# Notes: the ionisation coefficient in the diffusion limit

**Conventions.** $q>0$ is the elementary charge, $F$ the magnitude of a uniform field, and $z$ points along the force on the electron. Energy $E$ is counted from the conduction-band edge. The band is parabolic and isotropic, $E=p^2/2m$, with speed $v=p/m$. The occupation $f$ is small, so I drop Pauli blocking. Each collision scatters isotropically and removes the energy $E_p$. The mean free path $\lambda$ between these collisions does not depend on energy. The coefficient $\alpha$ is the mean number of pairs that one electron makes per unit length of drift.

## Problem 1. How fast does the field lift electrons in energy?

Take $f=f_0(E)+f_1(E)\cos\theta$, with $\theta$ measured from $z$ and $|f_1|\ll f_0$. Find $f_1$, and find the number of electrons that the field carries upward through energy $E$ per unit volume and time.

**Solution.** In a uniform steady state the Boltzmann equation is

$$qF\,\frac{\partial f}{\partial p_z}=C[f].$$

I compare the parts proportional to $\cos\theta$. On the left, $\partial f_0/\partial p_z=v\cos\theta\,f_0'$, where the prime means $d/dE$. On the right, isotropic scattering returns electrons evenly over all angles, so the $\cos\theta$ part has loss alone, at the rate $v/\lambda$:

$$qFv f_0'=-\frac{v}{\lambda}f_1\quad\Rightarrow\quad f_1=-qF\lambda\,f_0'.$$

The field moves electrons through the sphere $|p|=\text{const}$ with the outward momentum-space speed $qF\cos\theta$. With two spin states per cell $h^3$, the upward flux is

$$\frac{2}{h^3}\int qF\cos\theta\,(f_0+f_1\cos\theta)\,p^2d\Omega=\frac{8\pi p^2}{h^3}\,\frac{qFf_1}{3}.$$

The $f_0$ term integrates to zero. I write $8\pi p^2/h^3=cE$ with $c=16\pi m/h^3$. The field flux is then

$$J_F=-cE\,\frac{(qF\lambda)^2}{3\lambda}\,f_0'.$$

## Problem 2. What temperature does the distribution take?

Add the collision losses and find $f_0$ when no net flux runs through energy space. Assume that $Ef_0$ changes little over one step $E_p$.

**Solution.** A collision carries an electron down through $E$ if it started between $E$ and $E+E_p$. The density of states $g$ satisfies $g\,dE=(8\pi p^2/h^3)\,dp$, and $dE=v\,dp$, so $gv=cE$. The downward flux is

$$\int_E^{E+E_p}\frac{g v}{\lambda}f_0\,dE'\simeq \frac{cE\,E_p}{\lambda}f_0 .$$

The net upward flux is therefore

$$J=-\frac{cE}{\lambda}\left[\frac{(qF\lambda)^2}{3}f_0'+E_pf_0\right].$$

Setting $J=0$ gives

$$f_0\propto e^{-E/kT_e},\qquad kT_e=\frac{(qF\lambda)^2}{3E_p}.$$

The mass has dropped out. On this exponential, $|f_1|/f_0=qF\lambda/kT_e=3E_p/(qF\lambda)$, so near-isotropy requires $3E_p\ll qF\lambda$.

## Problem 3. What does ionisation do to the distribution?

Let an electron ionise as soon as it reaches the threshold $E_i$. It gives up all of $E_i$ and starts again at $E=0$. I count the new pair but remove it, so the density of tracked electrons stays steady. Find $f_0$ below threshold.

**Solution.** The flux $J$ is now a positive constant for $0<E<E_i$, and immediate ionisation sets $f_0(E_i)=0$. The flux equation becomes

$$f_0'+\frac{f_0}{kT_e}=-\frac{K}{E},\qquad K=\frac{3\lambda J}{c\,(qF\lambda)^2}.$$

Multiplying by $e^{E/kT_e}$ and integrating from $E$ to $E_i$ gives

$$f_0(E)=K e^{-E/kT_e}\int_E^{E_i}\frac{e^{s/kT_e}}{s}\,ds .$$

At small $E$ this grows as $-K\ln E$, so $Ef_0\to0$ and the electron density is finite.

Just below threshold, $f_0\simeq K(E_i-E)/E_i$ while $f_1\simeq qF\lambda K/E_i$. Their ratio is $f_1/f_0\simeq qF\lambda/(E_i-E)$. The nearly isotropic description thus breaks down in a layer of width about $qF\lambda$ below $E_i$. I need that layer to be thin, which adds the second condition $qF\lambda\ll E_i$.

## Problem 4. What is the ionisation coefficient?

Find $\alpha$ from the ionisation rate $J$ and the particle flux $\Phi$ along $z$, and extract its behaviour for $E_i\gg kT_e$.

**Solution.** The angular average of $v\cos\theta\,f$ gives

$$\Phi=\int_0^{E_i}\frac{cE f_1}{3}\,dE=-\frac{c\,qF\lambda}{3}\int_0^{E_i}Ef_0'\,dE=\frac{c\,qF\lambda}{3}\int_0^{E_i}f_0\,dE .$$

The boundary terms vanish at both ends. I insert $f_0$ and exchange the order of integration:

$$\int_0^{E_i}f_0\,dE=K\,kT_e\,G(x),\qquad G(x)=\int_0^x\frac{e^u-1}{u}\,du,\qquad x=\frac{E_i}{kT_e}=\frac{3E_pE_i}{(qF\lambda)^2}.$$

Since $J=Kc(qF\lambda)^2/(3\lambda)$, the ratio $\alpha=J/\Phi$ is

$$\boxed{\alpha=\frac{qF}{kT_e\,G(x)}}$$

I check it against energy conservation. Multiplying the equation for $f_0$ by $E$ and integrating gives

$$\int_0^{E_i} f_0\,dE=KE_i+\frac{1}{kT_e}\int_0^{E_i}Ef_0\,dE .$$

In order, the terms are proportional to the work done by the field, the energy spent on pairs and the energy lost in collisions. The share spent on pairs is $\alpha E_i/(qF)=x/G(x)$. Because $e^u-1\ge u$, we have $G\ge x$, and this share cannot exceed one.

For large $x$, l'Hôpital's rule gives $G(x)\,x\,e^{-x}\to1$. Hence

$$\alpha\to\frac{qFE_i}{(kT_e)^2}\,e^{-E_i/kT_e}=\frac{qFE_i}{(kT_e)^2}\exp\left[-\frac{3E_pE_i}{(qF\lambda)^2}\right].$$

This is Wolff's exponential dependence on $1/F^2$. The prefactor varies as $F^{-3}$, so it adds to $\ln\alpha$ a term that is logarithmic in $F$, while the exponent contributes $-x\propto -1/F^2$.

For finite $x$, differentiating the boxed result at fixed $\lambda$, $E_p$ and $E_i$ gives

$$\frac{d\ln\alpha}{d\ln F}=-1+\frac{2(e^x-1)}{G(x)} .$$

## Problem 5. What does this give for a thin InP multiplication layer?

An InP layer 300 nm thick carries 18 V across it in a uniform field. Find $kT_e$, $\alpha$ and the mean number of ionisations that one tracked electron makes in crossing. Then compare 15 V and 21 V.

**Solution.** I take two compiled values: the gap, 1.35 eV at 300 K (Wing 2021), and the LO-phonon wavenumber, 343.6 cm⁻¹ (Ioffe Institute, temperature not stated). The model assumes that each collision emits one LO phonon and that none is absorbed. This sets $E_p=hc\tilde\nu=$ 42.6 meV. I further assume $\lambda=$ 4 nm and a threshold of 1.5 times the gap, so $E_i=$ 2.02 eV. The coefficients below are therefore the model's, not measured properties of InP.

At 18 V the field is 600 kV/cm, and the energy gained along one mean free path is $qF\lambda=$ 0.240 eV. Then

$$kT_e=\frac{(qF\lambda)^2}{3E_p}=0.451\ \text{eV},\qquad x=\frac{E_i}{kT_e}=4.49.$$

With $G(x)=$ 25.7, the boxed result gives $\alpha=$ 5.18 × 10⁴ cm⁻¹. I take the distribution as steady from the entry plane onward. One tracked electron then makes on average $\alpha d=$ 1.55 ionisations in crossing. Ionisation takes the fraction 0.175 of the field's work.

| Bias (V) | $kT_e$ (eV) | $x$ | $\alpha$, boxed (cm⁻¹) | $\alpha$, large-$x$ form (cm⁻¹) |
|---|---|---|---|---|
| 15 | 0.313 | 6.47 | 1.31 × 10⁴ | 1.60 × 10⁴ |
| 18 | 0.451 | 4.49 | 5.18 × 10⁴ | 6.69 × 10⁴ |
| 21 | 0.613 | 3.30 | 1.10 × 10⁵ | 1.39 × 10⁵ |

The large-$x$ form lies above the boxed result in all three rows. At 18 V the logarithmic slope is $d\ln\alpha/d\ln F=$ 5.87; the exponential factor taken alone would give $2x=$ 8.99.

The ionisation coefficient $\alpha$ is plotted against bias for the 300 nm layer, with $\lambda=$ 4 nm, $E_p=$ 42.6 meV and $E_i=$ 2.02 eV held fixed; the curve for the exponential factor alone is scaled to meet the boxed result at 18 V. That curve is too steep, falling below the boxed result at lower bias and rising above it at higher bias. The large-$x$ form, which keeps the prefactor, stays somewhat above the boxed result but follows its slope closely.

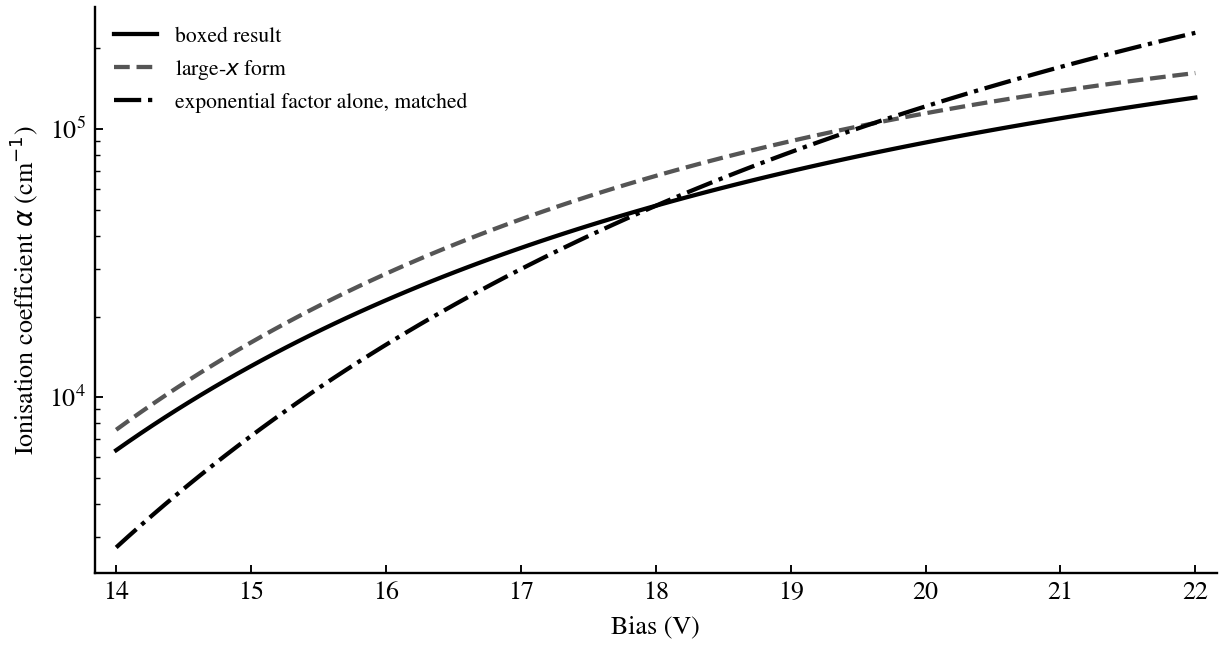

Finally I check the premises at 18 V:

- Isotropy in the exponential part: $3E_p/(qF\lambda)=$ 0.533.
- Thin layer below threshold: $qF\lambda/E_i=$ 0.119.
- Small energy step: $E_p/kT_e=$ 0.0945.
- Entry length: an electron starting at the band edge needs at least $E_i/(qF)=$ 33.8 nm to gain $E_i$, which is the fraction 0.113 of the layer.

All four ratios are below one, but the first exceeds one half. The condition $3E_p\ll qF\lambda$ is therefore not met in the strong sense, and I read this $\alpha$ as the diffusion model's value carried to the edge of its premises.